# Plasma modes of a junction chain and the superinductor

### 1. Which circuit is meant?

Superconducting islands $n=0,\dots,N$ are joined by $N$ identical junctions, junction $j$ lying between islands $j-1$ and $j$. Four premises define the model.

1. A junction carries the supercurrent $I_c\sin\theta_j$, where $\theta_j$ is its phase drop, and has a capacitance $C_J$ in parallel.
2. An inner island has a capacitance $C_0$ to ground, and an end island has $C_0/2$. There is no other capacitance. The chain is thus a cascade of $N$ symmetric sections, each a junction with $C_0/2$ to ground on either side.
3. There is no dissipation, no applied magnetic flux, and no inductance besides that of the junctions.
4. Each $\theta_j$ stays near zero, and the junction energy is kept to second order in it. Phase slips by $2\pi$ are excluded.

The coordinates are the node fluxes $\Phi_n$, whose time derivatives are the island potentials, $V_n=\dot\Phi_n$. With $e>0$ the elementary charge, the Josephson voltage relation gives $\theta_j=(2e/\hbar)(\Phi_{j-1}-\Phi_j)$. Amplitudes vary as $e^{i\omega t}$, so an inductor has the impedance $i\omega L$. Lengths are counted in junctions, and the wave number $k$ is the phase advance per junction.

### 2. Why does a junction count as an inductor?

Integrating the supercurrent times the voltage $(\hbar/2e)\dot\theta$ over time gives the stored energy $E_J(1-\cos\theta)$, with $E_J=\hbar I_c/2e$. By Taylor's theorem,

$$0\le \frac{\theta^2}{2}-(1-\cos\theta)\le\frac{\theta^4}{24}. \tag{1}$$

Premise 4 keeps $E_J\theta_j^2/2$. This equals $(\Phi_{j-1}-\Phi_j)^2/2L_J$, the energy of an inductor $L_J=\hbar/(2eI_c)$. The Lagrangian is the capacitive energy minus the inductive energy:

$$\mathcal L=\frac{C_0}{2}\sum_{n=0}^{N}w_n\dot\Phi_n^2+\sum_{j=1}^{N}\left[\frac{C_J}{2}(\dot\Phi_{j-1}-\dot\Phi_j)^2-\frac{(\Phi_{j-1}-\Phi_j)^2}{2L_J}\right], \tag{2}$$

where $w_0=w_N=1/2$ and $w_n=1$ otherwise. The Euler–Lagrange equation of an inner island is

$$C_0\ddot\Phi_n+C_J(2\ddot\Phi_n-\ddot\Phi_{n+1}-\ddot\Phi_{n-1})+\frac{2\Phi_n-\Phi_{n+1}-\Phi_{n-1}}{L_J}=0. \tag{3}$$

It states that the currents leaving the island through $C_0$, through the two junction capacitances and through the two inductances add to zero. Four combinations of the parameters will recur:

$$\omega_p=\frac{1}{\sqrt{L_JC_J}},\quad Z_J=\sqrt{\frac{L_J}{C_J}},\quad Z_0=\sqrt{\frac{L_J}{C_0}},\quad \ell=\sqrt{\frac{C_J}{C_0}}=\frac{Z_0}{Z_J}.$$

### 3. Why does $1-\cos k$ appear twice?

Insert $\Phi_n\propto e^{i(\omega t-kn)}$ into (3). The second difference becomes multiplication by $2-e^{ik}-e^{-ik}=2(1-\cos k)$. It acts in both junction terms, because $C_J$ and $L_J$ span the same pair of islands:

$$\omega^2\left[C_0+2C_J(1-\cos k)\right]=\frac{2(1-\cos k)}{L_J}.$$

Dividing by $2C_J$ and solving for the positive frequency gives the plasma-mode dispersion,

$$\boxed{\;\omega_k=\omega_p\sqrt{\frac{1-\cos k}{1-\cos k+C_0/(2C_J)}}\;} \tag{4}$$

It is even and $2\pi$-periodic in $k$, so the range $0\le k\le\pi$ contains all frequencies. With $1-\cos k=2\sin^2(k/2)$ it takes the form

$$\frac{1}{\omega_k^2}=L_JC_J+\frac{L_JC_0}{4\sin^2(k/2)}. \tag{5}$$

The right side decreases on $0<k\le\pi$, so $\omega_k$ rises monotonically. For $k\ll1$ and $k\ell\ll1$ the second term dominates, and $\omega_k\simeq k/\sqrt{L_JC_0}$. The two terms are equal at $2\ell\sin(k/2)=1$, which for $\ell\gg1$ means $k\simeq1/\ell$; there the curve has reached $\omega_p/\sqrt2$. The band ends at $k=\pi$, at

$$\omega_{\max}=\frac{1}{\sqrt{L_J(C_J+C_0/4)}}<\omega_p .$$

As $C_0\to0$, every mode with $k\neq0$ tends to $\omega_p$, since (2) then separates into independent oscillators, one for each junction.

### 4. Which wave number belongs to the first mode?

The ends decide. Let a current $I(t)$ be fed into island 0 and returned through ground, which adds $I\Phi_0$ to (2). The equation of that island is

$$\frac{C_0}{2}\ddot\Phi_0+C_J(\ddot\Phi_0-\ddot\Phi_1)+\frac{\Phi_0-\Phi_1}{L_J}=I. \tag{6}$$

For an open end, $I=0$. Twice (6) is then the same as (3) at $n=0$ with a fictitious neighbour $\Phi_{-1}=\Phi_1$. This mirror condition selects the standing waves $\Phi_n\propto\cos kn$.

If island $N$ is open too, the condition $\Phi_{N+1}=\Phi_{N-1}$ requires $\sin Nk\,\sin k=0$. Hence $k=m\pi/N$ with $m=0,\dots,N$, where $m=0$ is a uniform shift of zero frequency.

If island $N$ is grounded, $\Phi_N=0$ requires $\cos Nk=0$, so that

$$k_m=\frac{(2m-1)\pi}{2N},\qquad \Omega_m\equiv\omega_{k_m},\qquad m=1,\dots,N. \tag{7}$$

These are $N$ distinct frequencies for $N$ coordinates, so the set is complete. From here on the finite chain is grounded at island $N$ and has its terminal at island 0. Its first mode is the quarter wave, with $k_1=\pi/2N$ and frequency $\Omega_1$.

### 5. Of what is $\sqrt{L_J/C_0}$ the impedance?

A junction is the parallel combination of $L_J$ and $C_J$, with impedance

$$z=\frac{i\omega L_J}{1-\omega^2/\omega_p^2}.$$

In terms of voltage amplitudes, (3) reads $i\omega C_0V_n+(2V_n-V_{n+1}-V_{n-1})/z=0$. For $0<\omega<\omega_{\max}$ it has wave solutions with real $k$, given by

$$\cos k=1+\frac{i\omega C_0z}{2},\qquad\text{that is,}\qquad 2\sin\frac k2=\frac{\omega\sqrt{L_JC_0}}{\sqrt{1-\omega^2/\omega_p^2}}. \tag{8}$$

The current $I_n$ entering the section between islands $n$ and $n+1$ divides between the first half capacitance and the junction. With (8),

$$I_n=\frac{i\omega C_0}{2}V_n+\frac{V_n-V_{n+1}}{z}=\frac{V_n\cos k-V_{n+1}}{z}. \tag{9}$$

A travelling wave has $V_{n+1}=V_ne^{-ik}$ and therefore $I_n=iV_n\sin k/z$. The ratio $V_n/I_n$ is the same in all sections and defines the characteristic impedance $Z_c=z/(i\sin k)$. Writing $\sin k=2\sin(k/2)\cos(k/2)$ and using (8) gives

$$Z_c=\frac{Z_0}{\sqrt{1-\omega^2/\omega_p^2}\,\cos(k/2)}.$$

Again by (8), the square of the denominator is $1-\omega^2L_JC_J-\omega^2L_JC_0/4$. Thus

$$Z_c=\frac{Z_0}{\sqrt{1-\omega^2/\omega_{\max}^2}}. \tag{10}$$

So $Z_0=\sqrt{L_J/C_0}$ is the low-frequency ratio of voltage to current in a travelling wave. It is real in a lossless circuit because the wave carries energy away along the chain.

### 6. How can the same chain be an inductor $NL_J$?

The grounded end reflects the wave, and the solution that vanishes there is $V_n=A\sin k(N-n)$. Equation (9) gives

$$I_0=\frac Az\left[\sin Nk\cos k-\sin(N-1)k\right]=\frac Az\cos Nk\,\sin k .$$

The impedance at the terminal is therefore

$$Z_{\rm in}=\frac{V_0}{I_0}=z\,\frac{\tan Nk}{\sin k}=iZ_c\tan Nk. \tag{11}$$

It is imaginary, and its poles are the modes (7). As $\omega\to0$ it approaches $iZ_0N\omega\sqrt{L_JC_0}=i\omega NL_J$. The ground capacitance cancels between the wave impedance and the phase length $Nk$.

To find the first correction, define $L_{\rm eff}=Z_{\rm in}/i\omega$ and expand

$$\frac{\tan Nk}{\sin k}=N\left[1+\frac{2N^2+1}{6}k^2+O(k^4)\right].$$

Inserting $k^2=\omega^2L_JC_0+O(\omega^4)$ and $z=i\omega L_J[1+\omega^2L_JC_J+O(\omega^4)]$ yields

$$L_{\rm eff}=NL_J\left[1+\omega^2NL_JC_{\rm eff}+O(\omega^4)\right],\qquad C_{\rm eff}=\frac{C_J}{N}+\frac{2N^2+1}{6N}\,C_0. \tag{12}$$

An inductor $NL_J$ in parallel with a capacitor $C_{\rm eff}$ has the same expansion to this order. Lengthening the chain reduces the junction contribution as $1/N$, while the ground contribution grows, approaching $NC_0/3$.

### 7. How far below the first mode is far enough?

A bound that holds on the whole interval $0<\omega<\Omega_1$ follows from the normal coordinates $q_m$, defined by $\Phi_n=\sum_m q_m\cos k_mn$. The flux drop across junction $j$ is

$$\Phi_{j-1}-\Phi_j=\sum_{m=1}^N 2q_m\sin\frac{k_m}{2}\,s_{mj},\qquad s_{mj}=\sin\frac{\pi(2m-1)(2j-1)}{4N}. \tag{13}$$

The geometric series gives $\sum_{j=1}^N\cos(2j-1)a=\sin(2Na)/(2\sin a)$, which vanishes for $a=p\pi/2N$ with integer $p$ and $0<|p|<2N$. The product $s_{mj}s_{m'j}$ is half the difference of two such cosines, with $p=m-m'$ and $p=m+m'-1$. A nonzero sum remains when $m=m'$, where the first cosine equals 1. Hence

$$\sum_{j=1}^N s_{mj}s_{m'j}=\frac N2\,\delta_{mm'}. \tag{14}$$

The inductive energy is consequently diagonal, $\sum_m q_m^2/2L_m$, with

$$L_m=\frac{L_J}{2N\sin^2(k_m/2)}.$$

Let $\mathsf C$ and $\mathsf K$ be the matrices of the capacitive and inductive quadratic forms in (2). Each mode vector $u_m$, with components $\cos k_mn$, obeys $\mathsf Ku_m=\Omega_m^2\mathsf Cu_m$. The capacitive form is then diagonal too, with coefficients $1/(\Omega_m^2L_m)$. Since $\Phi_0=\sum_m q_m$, the driven Lagrangian becomes

$$\mathcal L=\sum_{m=1}^N\left[\frac{\dot q_m^2}{2\Omega_m^2L_m}-\frac{q_m^2}{2L_m}+Iq_m\right]. \tag{15}$$

Each coordinate obeys $\ddot q_m/\Omega_m^2+q_m=L_mI$. Adding the steady responses gives

$$L_{\rm eff}=\sum_{m=1}^N\frac{L_m}{1-\omega^2/\Omega_m^2},\qquad \sum_{m=1}^N L_m=NL_J, \tag{16}$$

where the sum rule follows by comparison with (12) at $\omega=0$.

Subtracting the two sums leaves $L_{\rm eff}-NL_J=\sum_m L_m\,\omega^2/(\Omega_m^2-\omega^2)$. Below $\Omega_1$ all terms are positive. Replacing each $\Omega_m$ by $\Omega_1$ gives an upper bound. Keeping the first term gives a lower bound, in which $L_1/NL_J>8/\pi^2$ because $\sin(\pi/4N)<\pi/4N$. Together,

$$\frac{8}{\pi^2}\,\frac{\omega^2}{\Omega_1^2-\omega^2}<\frac{L_{\rm eff}}{NL_J}-1\le\frac{\omega^2}{\Omega_1^2-\omega^2}. \tag{17}$$

The chain is inductive throughout $0<\omega<\Omega_1$, but $L_{\rm eff}$ diverges at the upper end. It acts as the lumped inductor $NL_J$ when $\omega^2\ll\Omega_1^2$. For a relative tolerance $\delta$, the condition $\omega\le\Omega_1\sqrt{\delta/(1+\delta)}$ suffices.

### 8. What is screened, and over what length?

Take an infinite chain for this note. The charge on an island is the momentum conjugate to its flux,

$$Q_n=\frac{\partial\mathcal L}{\partial\dot\Phi_n}=C_0V_n+C_J(2V_n-V_{n+1}-V_{n-1}). \tag{18}$$

This relation fixes the potentials at any instant from the charges at that instant, and $L_J$ does not enter it. Put a charge $Q$ on island 0 and none elsewhere, and seek the decaying solution $V_n=V_0e^{-|n|/\lambda}$. For $n\ne0$, (18) requires $\cosh(1/\lambda)=1+C_0/(2C_J)$. The identity $\cosh x=1+2\sinh^2(x/2)$ turns this into

$$\lambda=\frac{1}{2\,\operatorname{arsinh}(1/2\ell)}=\ell+\frac{1}{24\ell}+O(\ell^{-3}). \tag{19}$$

The screening length is therefore $\sqrt{C_J/C_0}$ junctions in the limit $C_0\ll C_J$. At $n=0$, (18) gives $Q=V_0[C_0+2C_J(1-e^{-1/\lambda})]=2C_JV_0\sinh(1/\lambda)$, so

$$V_n=\frac{Q\,e^{-|n|/\lambda}}{\sqrt{C_0^2+4C_0C_J}}. \tag{20}$$

A second charge $Q'$ on island $n$ has the interaction energy $Q'V_n$ with the first. Summing (18) over all islands cancels the junction terms and leaves $\sum_nC_0V_n=Q$. The screening charge $-Q$ thus sits on the ground electrode, spread with the decay length $\lambda$.

The condition on $\lambda$ also says that the denominator under the root in (4) vanishes at $k=i/\lambda$. The bending of the dispersion near $k=1/\ell$ and the screening length come from the same factor, $C_0+2C_J(1-\cos k)$.

### 9. Why does adding junctions not raise the reactance without limit?

Define the resistance quantum $R_Q=h/(2e)^2$. Call the chain a *superinductor* if the reactance $\omega NL_J$ of its nominal inductance exceeds $R_Q$ at some frequency below its first mode. With $Z_1\equiv\Omega_1NL_J$, the condition is $Z_1>R_Q$. Evaluating (5) at $k_1$ and dividing by $(NL_J)^2$ gives

$$\frac{1}{Z_1^2}=\frac{1}{(NZ_J)^2}+\frac{1}{\left[2N\sin(\pi/4N)\,Z_0\right]^2}. \tag{21}$$

The factor $2N\sin(\pi/4N)$ increases with $N$ towards $\pi/2$. Both terms on the right therefore decrease, and $Z_1$ rises monotonically towards $\pi Z_0/2$.

For $N\ll\ell$ the first term dominates, and $Z_1\simeq NZ_J$ grows in proportion to the length. For $N\gg\ell$ and $N\gg1$ the second dominates. Then $\Omega_1\simeq\pi/(2N\sqrt{L_JC_0})$ falls as fast as the inductance grows, and their product saturates. The necessary and sufficient condition for some length of chain to be a superinductor is thus

$$\frac{\pi}{2}Z_0>R_Q,\qquad\text{that is,}\qquad C_0<\frac{\pi^2L_J}{4R_Q^2}. \tag{22}$$

### 10. How can the total phase fluctuate widely while each junction stays linear?

Quantize (15) with $I=0$ and take the ground state. The modes are independent oscillators of frequency $\Omega_m$ and capacitance $1/(\Omega_m^2L_m)$. Half of each zero-point energy $\hbar\Omega_m/2$ is inductive, so $\langle q_m^2\rangle=\hbar\Omega_mL_m/2$.

The total phase drop is $\varphi=\sum_j\theta_j=(2e/\hbar)\Phi_0$. Using $(2e/\hbar)^2\hbar/2=\pi/R_Q$ and the sum rule in (16),

$$\langle\varphi^2\rangle=\frac{\pi}{R_Q}\sum_m\Omega_mL_m\ \ge\ \pi\,\frac{Z_1}{R_Q}. \tag{23}$$

A superinductor therefore has $\langle\varphi^2\rangle>\pi$.

For a single junction use (13). Because $s_{mj}$ is symmetric in its indices, (14) also gives $\sum_m s_{mj}^2=N/2$. With $\Omega_m<\omega_p$ and $\omega_pL_J=Z_J$,

$$\langle\theta_j^2\rangle=\frac{2\pi L_J}{NR_Q}\sum_m\Omega_ms_{mj}^2\ <\ \pi\,\frac{Z_J}{R_Q}. \tag{24}$$

The ground state is Gaussian, so $\langle\theta_j^4\rangle=3\langle\theta_j^2\rangle^2$. By (1), the mean energy dropped in this state, divided by the mean junction energy kept, is at most $\langle\theta_j^2\rangle/4$, which is less than $\pi Z_J/4R_Q$.

The inequalities $Z_J\ll R_Q<Z_1$ thus make the phase of each junction narrow and the total phase broad. Since (21) implies both $Z_1<NZ_J$ and $Z_1<\pi\ell Z_J/2$, they require $N\gg1$ and $\ell\gg1$.

### 11. What does releasing an aluminium array from silicon achieve?

Model the islands and the ground electrode as conductors of zero thickness in one plane, with vacuum above. Below lies either a silicon half-space of relative permittivity $\varepsilon$ or, after release, vacuum. Assume that release leaves the geometry, $L_J$ and $C_J$ unchanged.

With vacuum on both sides the potential is even under reflection in the plane, so its normal derivative vanishes on the uncovered part of the plane. The same potential then satisfies Laplace's equation and the continuity of the normal displacement field when the dielectric is present. By the uniqueness theorem it is the solution in that case too. The charge on the upper faces is unchanged and that on the lower faces is multiplied by $\varepsilon$, whence

$$C_0^{\rm Si}=\frac{1+\varepsilon}{2}\,C_0^{\rm released}. \tag{25}$$

For silicon take the compiled static value $\varepsilon$ = 11.7 (300 K, Ioffe Institute), assumed to apply at the operating temperature as well. The assumed parameters of the array are $N$ = 500, $L_J$ = 1 nH, $C_J$ = 40 fF and $C_0^{\rm released}$ = 0.01 fF. The results below belong to this model.

In both cases $NL_J$ = 500 nH, $\omega_p/2\pi$ = 25.2 GHz and $Z_J$ = 158 Ω, to be compared with $R_Q$ = 6.45 kΩ. By (24), $\langle\theta_j^2\rangle$ is below 0.0770, and the mean energy dropped in linearizing is below 1.9 percent of the junction energy kept.

| Quantity | On silicon | Released |
|---|---|---|
| $C_0$ (fF) | 0.0635 | 0.01 |
| $Z_0$ (kΩ) | 3.97 | 10 |
| $\lambda$ (junctions), from (19) | 25.1 | 63.2 |
| $C_{\rm eff}$ (fF), from (12) | 10.7 | 1.75 |
| $\Omega_1/2\pi$ (GHz), from (4) and (7) | 1.98 | 4.90 |
| $Z_1$ (kΩ) | 6.21 | 15.4 |
| Limit $\pi Z_0/2$ (kΩ) | 6.23 | 15.7 |
| Lower bound (23) on $\langle\varphi^2\rangle$ | 3.03 | 7.50 |

Release divides $C_0$ by 6.35 and multiplies $Z_0$ and $\ell$ by 2.52. The first mode rises by the smaller factor 2.48, because the term $L_JC_J$ in (5) is unchanged. Condition (22) demands $C_0$ below 0.0593 fF. The model chain on silicon violates it and is not a superinductor at any length, whereas the released chain has $Z_1>R_Q$.

How long must the chain be for $Z_1$ to exceed $R_Q$? The plot shows $Z_1$ from (21) against $N$ for the two values of $C_0$ in the table, with $L_J$ = 1 nH and $C_J$ = 40 fF held fixed. Both curves start as $NZ_J$, but on silicon $Z_1$ levels off at 6.23 kΩ, just short of $R_Q$, while the released chain crosses $R_Q$ near $N$ = 45 and saturates at 15.7 kΩ.

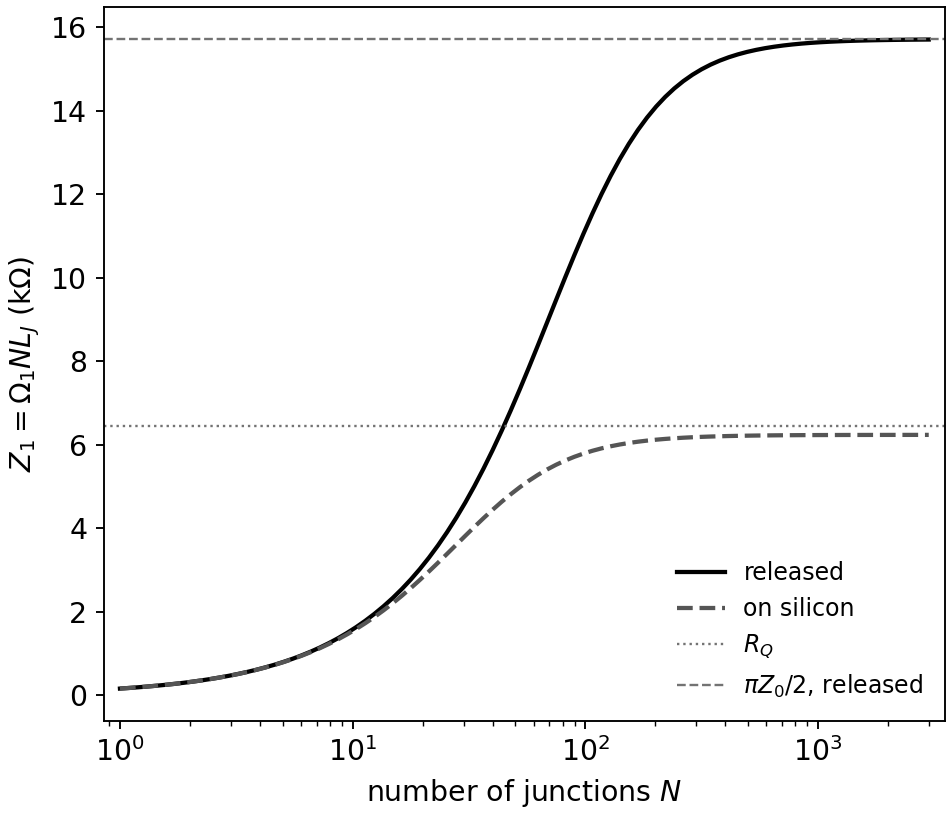

The nominal reactance $\omega NL_J$ reaches $R_Q$ at 2.05 GHz. On silicon this frequency lies above the first mode, and (11) gives a negative reactance. In the released chain it lies below the first mode, and (11) gives an inductive reactance of 7.59 kΩ. There $L_{\rm eff}$ exceeds $NL_J$ by 17.6 percent, between the bounds of 17.2 and 21.3 percent set by (17).